The statement. A pair of like spins AA′ in its singlet state polarises a third spin X when the field brings the states |S₀α⟩ and |T₊β⟩ to the same energy. This happens at ν_A − ν_X = J_AA′ − (J_AX + J_A′X)/4, and the two states are joined by a matrix element of size |J_AX − J_A′X|/(2√2). Under premises (a) to (f) below, a contact of mean duration τ transfers the fraction p = ½w²τ²/[1 + (w² + δ²)τ²] from the first state to the second, where w = 2π(J_AX − J_A′X)/√2 and δ is the angular detuning from the crossing. The polarisation of X is the difference between this term and that of a mirror crossing at the opposite field.

1. At "a contact": the premises.

In SABRE (signal amplification by reversible exchange), A and A′ are the two hydride protons that a metal complex has taken from parahydrogen, X is a nucleus of a substrate bound to that complex, and the contact lasts as long as the complex. In a field cycle of a molecule that holds all three spins, the contact is the stay in the low field. Both cases are treated under the same premises.

(a) The three spins are spins ½. A and A′ have the same Larmor frequency. During the contact the spins feel a constant field B along z and constant isotropic scalar couplings.

(b) The contact begins suddenly at t = 0, with the pair in its singlet state and X unpolarised and uncorrelated with the pair.

(c) There is no relaxation during the contact.

(d) The contact ends suddenly, with a constant probability 1/τ per unit time that does not depend on the spin state. The z polarisation of X at that instant is kept.

2. At "ν_A − ν_X": signs and units.

Let I₁, I₂ and K be the spin operators of A, A′ and X, in units of ħ. Energies are divided by h, so the Hamiltonian H is a frequency and the propagator is exp(−2πiHt). Define ν_A = γ_A B/2π and ν_X = γ_X B/2π, with gyromagnetic ratios γ_A > γ_X > 0. Both frequencies change sign with B. Then

H = −ν_A(I₁z + I₂z) − ν_X Kz + J_AA′ I₁·I₂ + J_AX I₁·K + J_A′X I₂·K.

Introduce the abbreviations

ν = ν_A − ν_X, J = J_AA′, J_s = J_AX + J_A′X, J_d = J_AX − J_A′X,

and the operators F = I₁ + I₂ and G = I₁ − I₂. Since I₁ = (F + G)/2 and I₂ = (F − G)/2,

H = −ν_A Fz − ν_X Kz + J I₁·I₂ + (J_s/2) F·K + (J_d/2) G·K. (1)

The states α and β have projections +½ and −½. The pair states are |S₀⟩ = (|αβ⟩ − |βα⟩)/√2, |T₊⟩ = |αα⟩, |T₀⟩ = (|αβ⟩ + |βα⟩)/√2 and |T₋⟩ = |ββ⟩. A letter after a pair state gives the state of X. The polarisation of X is P = 2⟨Kz⟩, positive for an excess of α.

Exchange of A and A′ changes the sign of G and leaves the other operators in (1) unchanged. The singlet is odd under this exchange and the triplets are even. The last term of (1) is therefore the one term that joins singlet to triplet, and it has no elements between two triplets or between two singlets. If J_d = 0 the pair stays in the singlet and X stays unpolarised. From here on J_d ≠ 0.

3. At "the states": why these two, and which third.

A scalar product of two spins is unchanged by a common rotation about z, so H commutes with M = Fz + Kz. The eight states fall into blocks of fixed M. By premise (b) the initial density operator is

ρ(0) = ½|S₀α⟩⟨S₀α| + ½|S₀β⟩⟨S₀β|. (2)

Half of the systems start in the block M = +½, which is spanned by |S₀α⟩, |T₊β⟩ and |T₀α⟩. The other half start in the block M = −½, spanned by |S₀β⟩, |T₋α⟩ and |T₀β⟩. The states |T₊α⟩ and |T₋β⟩, with M = ±3/2, stay empty.

Within the first block, |T₊β⟩ is the one state in which X has been turned over: the pair gains the unit of z angular momentum that X loses. The state |T₀α⟩ belongs to the same block and has to be carried along until comment 6 gives a reason to remove it.

4. At "the same energy": the quarter and the 2√2.

The product I₁·I₂ = (F² − 3/2)/2 equals −3/4 in the singlet and +1/4 in a triplet. With raising and lowering operators,

F·K = Fz Kz + ½(F₊K₋ + F₋K₊),

and G·K has the same form. The diagonal element of F·K is the product of the two projections. It is −½ in |T₊β⟩ and zero in the other two states, so the diagonal elements of (1) are

E(S₀α) = −ν_X/2 − 3J/4,
E(T₊β) = −ν_A + ν_X/2 + J/4 − J_s/4,
E(T₀α) = −ν_X/2 + J/4.

The quarter in J_s/4 is thus the ½ in front of F·K in (1) times the size of the product of projections. Subtraction gives E(T₊β) − E(S₀α) = J − J_s/4 − ν, which vanishes at ν = ν_c, where

ν_c = J_AA′ − (J_AX + J_A′X)/4, or B_c = 2πν_c/(γ_A − γ_X). (3)

This is the crossing condition. The crossing field B_c has the sign of ν_c.

For the off-diagonal elements, act on the pair states:

Gz|S₀⟩ = |T₀⟩, G₊|S₀⟩ = −√2|T₊⟩, F₋|T₊⟩ = √2|T₀⟩.

In the middle relation I₁₊ acting on the singlet gives −|αα⟩/√2, and −I₂₊ gives the same again. It follows that

⟨T₊β|H|S₀α⟩ = (J_d/2)(½)(−√2) = −J_d/(2√2),
⟨T₀α|H|S₀α⟩ = (J_d/2)(½) = J_d/4,
⟨T₀α|H|T₊β⟩ = (J_s/2)(½)(√2) = J_s/(2√2).

Subtracting E(S₀α) from the diagonal changes the propagator by an overall phase. In the order |S₀α⟩, |T₊β⟩, |T₀α⟩ the block then becomes the matrix H₃(ν) with rows

( 0, −J_d/(2√2), J_d/4 ),
( −J_d/(2√2), ν_c − ν, J_s/(2√2) ),
( J_d/4, J_s/(2√2), J ). (4)

5. At "a mirror crossing": the second block.

Exchange α and β on all three spins. Up to a phase this is a rotation by π about x. It keeps the scalar products and reverses the z components, so it turns H at field B into H at field −B. It also takes |S₀α⟩, |T₊β⟩ and |T₀α⟩ into −|S₀β⟩, |T₋α⟩ and |T₀β⟩. In this basis, and with E(S₀β) subtracted, the block M = −½ is H₃(−ν). Hence |S₀β⟩ crosses |T₋α⟩ at ν = −ν_c.

Let p(ν) be the probability that a system which starts in |S₀α⟩ is in |T₊β⟩ when the contact ends. Write p₊ = p(ν). By the symmetry just shown, the probability of going from |S₀β⟩ to |T₋α⟩ at the same field is p₋ = p(−ν). The first half of the mixture (2) ends with X polarisation 1 − 2p₊ and the second half with −1 + 2p₋. Their mean is

P = −(p₊ − p₋). (5)

The weight ½ of each half has cancelled the change of 2 that one spin flip makes in 2Kz. Equation (5) rests on premises (a) to (d) and involves no truncation. It shows that P is odd in B and vanishes at zero field.

6. At "the two states": removing the third.

Add a further premise.

(e) The couplings |J_s| and |J_d| are small compared with |J|, and so is the distance of ν from one of the crossings ±ν_c.

By the symmetry of comment 5 it is enough to take ν near ν_c. For an eigenvector of (4) with components a₁, a₂, a₃ and eigenvalue E, the third row gives

a₃ = −[J_d a₁/4 + J_s a₂/(2√2)]/(J − E).

Two of the eigenvalues are small compared with |J|. For these a₃ is small, and J − E may be replaced by J to leading order. Inserting a₃ in the first two rows leaves a two-state problem with the elements

H₁₁ = −J_d²/(16J),
H₂₂ = ν_c − ν − J_s²/(8J),
H₁₂ = −[J_d/(2√2)] [1 + J_s/(4J)].

The third state therefore multiplies the matrix element by 1 + J_s/(4J) and moves the point H₁₁ = H₂₂ to

ν_c′ = ν_c + (J_d² − 2J_s²)/(16J). (6)

The two-state model drops both corrections, which amounts to deleting the third row and column of (4).

In the mirror block at the same field the diagonal elements are close to 0, 2J and J, and all their differences are large compared with the off-diagonal elements. First-order perturbation theory applies there, and the first-order amplitude for turning X over contains the direct element −J_d/(2√2) alone. To leading order the third state can be deleted from this block too.

7. At "w": why it is twice the matrix element.

Define the angular frequencies

w = 2πJ_d/√2, δ = 2π(ν − ν_c), Ω = √(w² + δ²).

With the Pauli matrices σx and σz in the basis |S₀α⟩, |T₊β⟩, the remaining two-state matrix H₂ obeys

2πH₂ = −δ/2 + ½(δσz − wσx).

The Pauli matrices anticommute and square to one, so (δσz − wσx)² = Ω². The eigenvalues of 2πH₂ are therefore −δ/2 ± Ω/2. Their separation Ω has its minimum |w| at δ = 0, where the eigenstates are (|S₀α⟩ ± |T₊β⟩)/√2. The diagonal elements cross, while the eigenvalues stay apart by at least |J_d|/√2 in frequency: this is the anticrossing. At its centre one level is pushed up and the other down by the size of the matrix element, which accounts for the factor of two.

The same square sums the exponential series:

exp(−2πiH₂t) = exp(iδt/2) [cos(Ωt/2) − i sin(Ωt/2)(δσz − wσx)/Ω].

The squared modulus of the off-diagonal element is the transfer probability after a contact of fixed length t,

q(t) = (w²/Ω²) sin²(Ωt/2) = [w²/(2Ω²)] (1 − cos Ωt). (7)

At δ = 0 it reaches 1 at t = π/|w|.

8. At "mean duration τ": the origin of the ½.

By premise (d) the fraction of contacts that survive to time t is exp(−t/τ). Their lengths are distributed with the density exp(−t/τ)/τ, whose mean is τ. The mean of the cosine is

∫₀^∞ cos(Ωt) exp(−t/τ) dt/τ = Re[1/(1 − iΩτ)] = 1/(1 + Ω²τ²). (8)

The mean of 1 − cos Ωt is then Ω²τ²/(1 + Ω²τ²). In the mean of (7) the factor Ω² cancels, leaving

p = ½ w²τ²/[1 + (w² + δ²)τ²]. (9)

The denominator exceeds w²τ², so p < ½. For Ωτ ≪ 1, p tends to w²τ²/2 whatever the detuning. For Ωτ ≫ 1 it tends to w²/(2Ω²). The limit ½ at the crossing is the mean of sin² over contacts that end at all phases of the oscillation.

9. At "the difference": sign, width and the mirror term.

Put δ₊ = 2π(ν − ν_c), δ₋ = 2π(ν + ν_c) and D± = 1 + (w² + δ±²)τ². Equations (5) and (9) give the yield of one contact,

P = −½ w²τ² (1/D₊ − 1/D₋). (10)

Both terms are evaluated at the field that is actually applied. Since D₋ − D₊ = 16π²νν_c τ², the result can also be written as

P = −8π² w²τ⁴ νν_c/(D₊D₋).

The sign of P is opposite to that of νν_c. It is negative at the crossing of |S₀α⟩ with |T₊β⟩, where α is turned into β, and positive at the mirror crossing. The sign of J_d plays no part.

At ν = ν_c the mirror detuning is δ₋ = 4πν_c. Because D₋ > δ₋²τ², the mirror term there obeys

p₋ < w²/(2δ₋²) = J_d²/(16ν_c²). (11)

As a function of δ, expression (9) is a Lorentzian that falls to half its height at δ² = w² + 1/τ². Its half width in field is

b = √(w² + 1/τ²)/(γ_A − γ_X). (12)

This width sets the scale against which the shift (6) has to be measured. Using ν_c in place of ν_c′ thus needs a last premise.

(f) The shift is small compared with the half width: 2π|ν_c′ − ν_c| ≪ √(w² + 1/τ²).

Premise (f) does not follow from (e), because the shift contains J_s² while the width contains J_d and τ. Equation (10) holds under premises (a) to (f).

10. At "transfers": yield per contact and yield per unit time.

At the crossing p rises steadily with τ. Suppose that a binding site is refilled with fresh singlet pairs and unpolarised substrate as soon as a contact ends. It then completes 1/τ contacts per unit time, and the resonant term contributes the rate

p/τ = ½ w²τ/(1 + w²τ²).

With x = |w|τ this is (|w|/2) x/(1 + x²). From (1 − x)² ≥ 0 it follows that x/(1 + x²) ≤ ½, with equality at x = 1. The rate is greatest at τ = 1/|w|, where it equals |w|/4 and the yield per contact is p = ¼.

11. At "in its singlet state": relaxing premise (b).

Let the pair have singlet fraction f, with the rest shared equally among the triplets. Its density operator is [(4f − 1)/3]|S₀⟩⟨S₀| plus (1 − f)/3 times the unit operator. With X unpolarised, the second part does not evolve and carries no polarisation. The yield is therefore multiplied by (4f − 1)/3, which vanishes at f = ¼.

Now let the pair be a pure singlet and let X arrive with polarisation P₀. The two weights in (2) become (1 + P₀)/2 and (1 − P₀)/2, and the count that led to (5) gives

P = (1 − p₊ − p₋)P₀ − (p₊ − p₋).

Suppose that X meets a fresh pair in each contact and does not relax between contacts. Its distance from the fixed point

P∞ = −(p₊ − p₋)/(p₊ + p₋)

then shrinks by the factor 1 − p₊ − p₋ each time, and by (9) this factor lies between 0 and 1. The bound ½ applies to one contact, while repeated contacts bring |P| close to 1 if p₋ ≪ p₊.

12. At "p": the yield without premises (e) and (f).

Let the three eigenvalues E₁, E₂, E₃ of (4) be distinct. The spectral decomposition of the propagator gives the amplitude for going from |S₀α⟩ to |T₊β⟩ as

c₁ exp(−2πiE₁t) + c₂ exp(−2πiE₂t) + c₃ exp(−2πiE₃t). (13)

Here cₖ is the (2,1) element of the projector on the kth eigenvector, and hence the residue at Eₖ of the (2,1) element of (E − H₃)⁻¹. By Cramer's rule that element is a cofactor divided by (E − E₁)(E − E₂)(E − E₃). The cofactor is

−[J_d/(2√2)](E − J) + [J_s/(2√2)](J_d/4) = J_d(J + J_s/4 − E)/(2√2).

With l and m the two indexes other than k, the residue is

cₖ = J_d(J + J_s/4 − Eₖ)/[2√2 (Eₖ − Eₗ)(Eₖ − Eₘ)].

The cₖ are real, so the squared modulus of (13) is the sum of cₖcₗ cos[2π(Eₖ − Eₗ)t] over all k and l. Averaging each cosine with (8) gives

p(ν) = ∑ₖ ∑ₗ cₖcₗ/[1 + 4π²(Eₖ − Eₗ)²τ²]. (14)

Together with (5), this is the yield under premises (a) to (d).

13. In numbers: ¹³C in a model maleate ester under field cycling.

Take A and A′ to be the two vinyl protons, prepared in the singlet state, and X to be a ¹³C label in one of the two ester groups. All other spins are left out. The assumed parameters are J_AA′ = 12 Hz, J_AX = 1.5 Hz, J_A′X = 0.5 Hz, γ_A/2π = 42.6 MHz/T and γ_X/2π = 10.7 MHz/T. The couplings are chosen to satisfy premise (e), and the results belong to this model.

The molecules pass suddenly into a well-mixed cell in the low field, which they leave with constant probability per unit time. The assumed mean residence time is τ = 0.5 s. On leaving they pass suddenly to a field at which |ν| far exceeds all couplings. In that limit |T₊β⟩ and |T₋α⟩ are eigenstates of their blocks and keep their populations, so premise (d) is met. The pair stays in the molecule, and each molecule makes one contact.

Equation (3) gives ν_c = 11.5 Hz and B_c = 360.5 nT. The matrix element has the size 0.354 Hz, so w = 4.44 s⁻¹ and wτ = 2.22. The half width (12) is b = 24.3 nT. The shift (6) amounts to −1.1 nT, whose size is 0.047 of the half width, as premise (f) requires. The third state multiplies the matrix element by 1.042.

The two-state yield (10) and the three-state yield from (14) and (5) are as follows.

At B_c − b = 336.2 nT: two states, P = -0.207; three states, P = -0.227.
At B_c = 360.5 nT: two states, P = -0.415; three states, P = -0.418.
At B_c + b = 384.8 nT: two states, P = -0.207; three states, P = -0.207.

The largest difference between the two sets is 0.020. Putting the two corrections of comment 6 into p₊ reduces it to 0.0018.

The removal of the third state in comment 6 is tested in the figure, which shows P against the field near B_c for τ = 0.5 s and the couplings above: the two-state yield (10), the same yield with the two corrections in p₊, and the three-state values as points. The corrections move the resonance by −1.1 nT and make it slightly deeper and wider. These effects add at B_c − b and nearly cancel at B_c + b, so (10) misses the point on the low-field side, while the corrected curve passes close to all three.

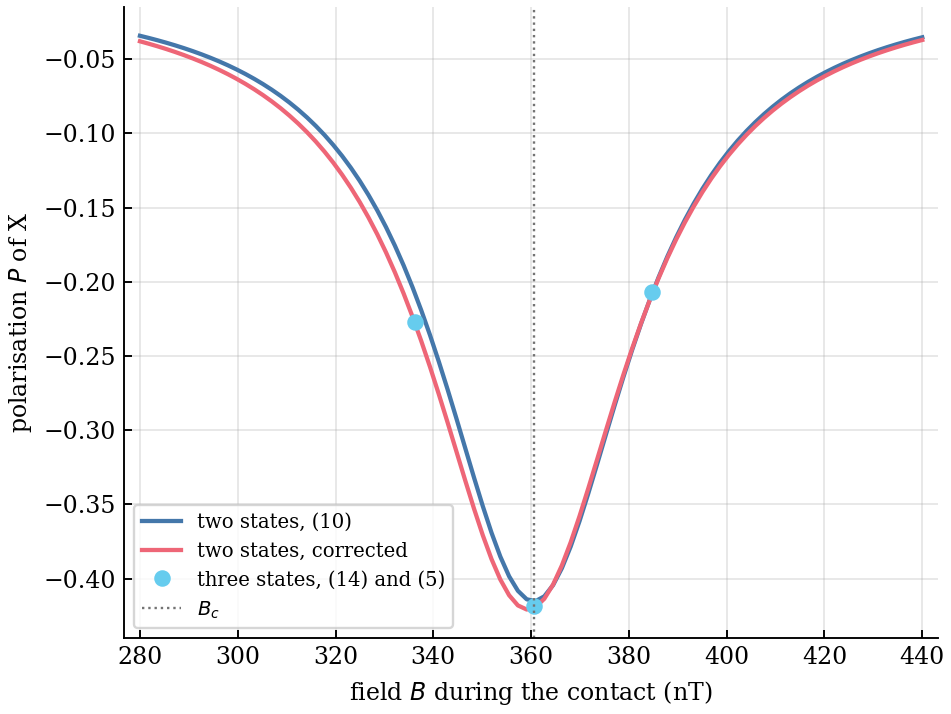

At B_c the resonant term is p₊ = 0.4158 and the mirror term is p₋ = 4.721 × 10⁻⁴, below the bound 4.726 × 10⁻⁴ of (11). If every molecule stayed at B_c for the same time π/w = 0.707 s, the amplitudes (13) of the two blocks would give P = -0.990. With the exponential spread of residence times, (10) gives a ¹³C polarisation of -41.5 % at B_c and 41.5 % at −B_c.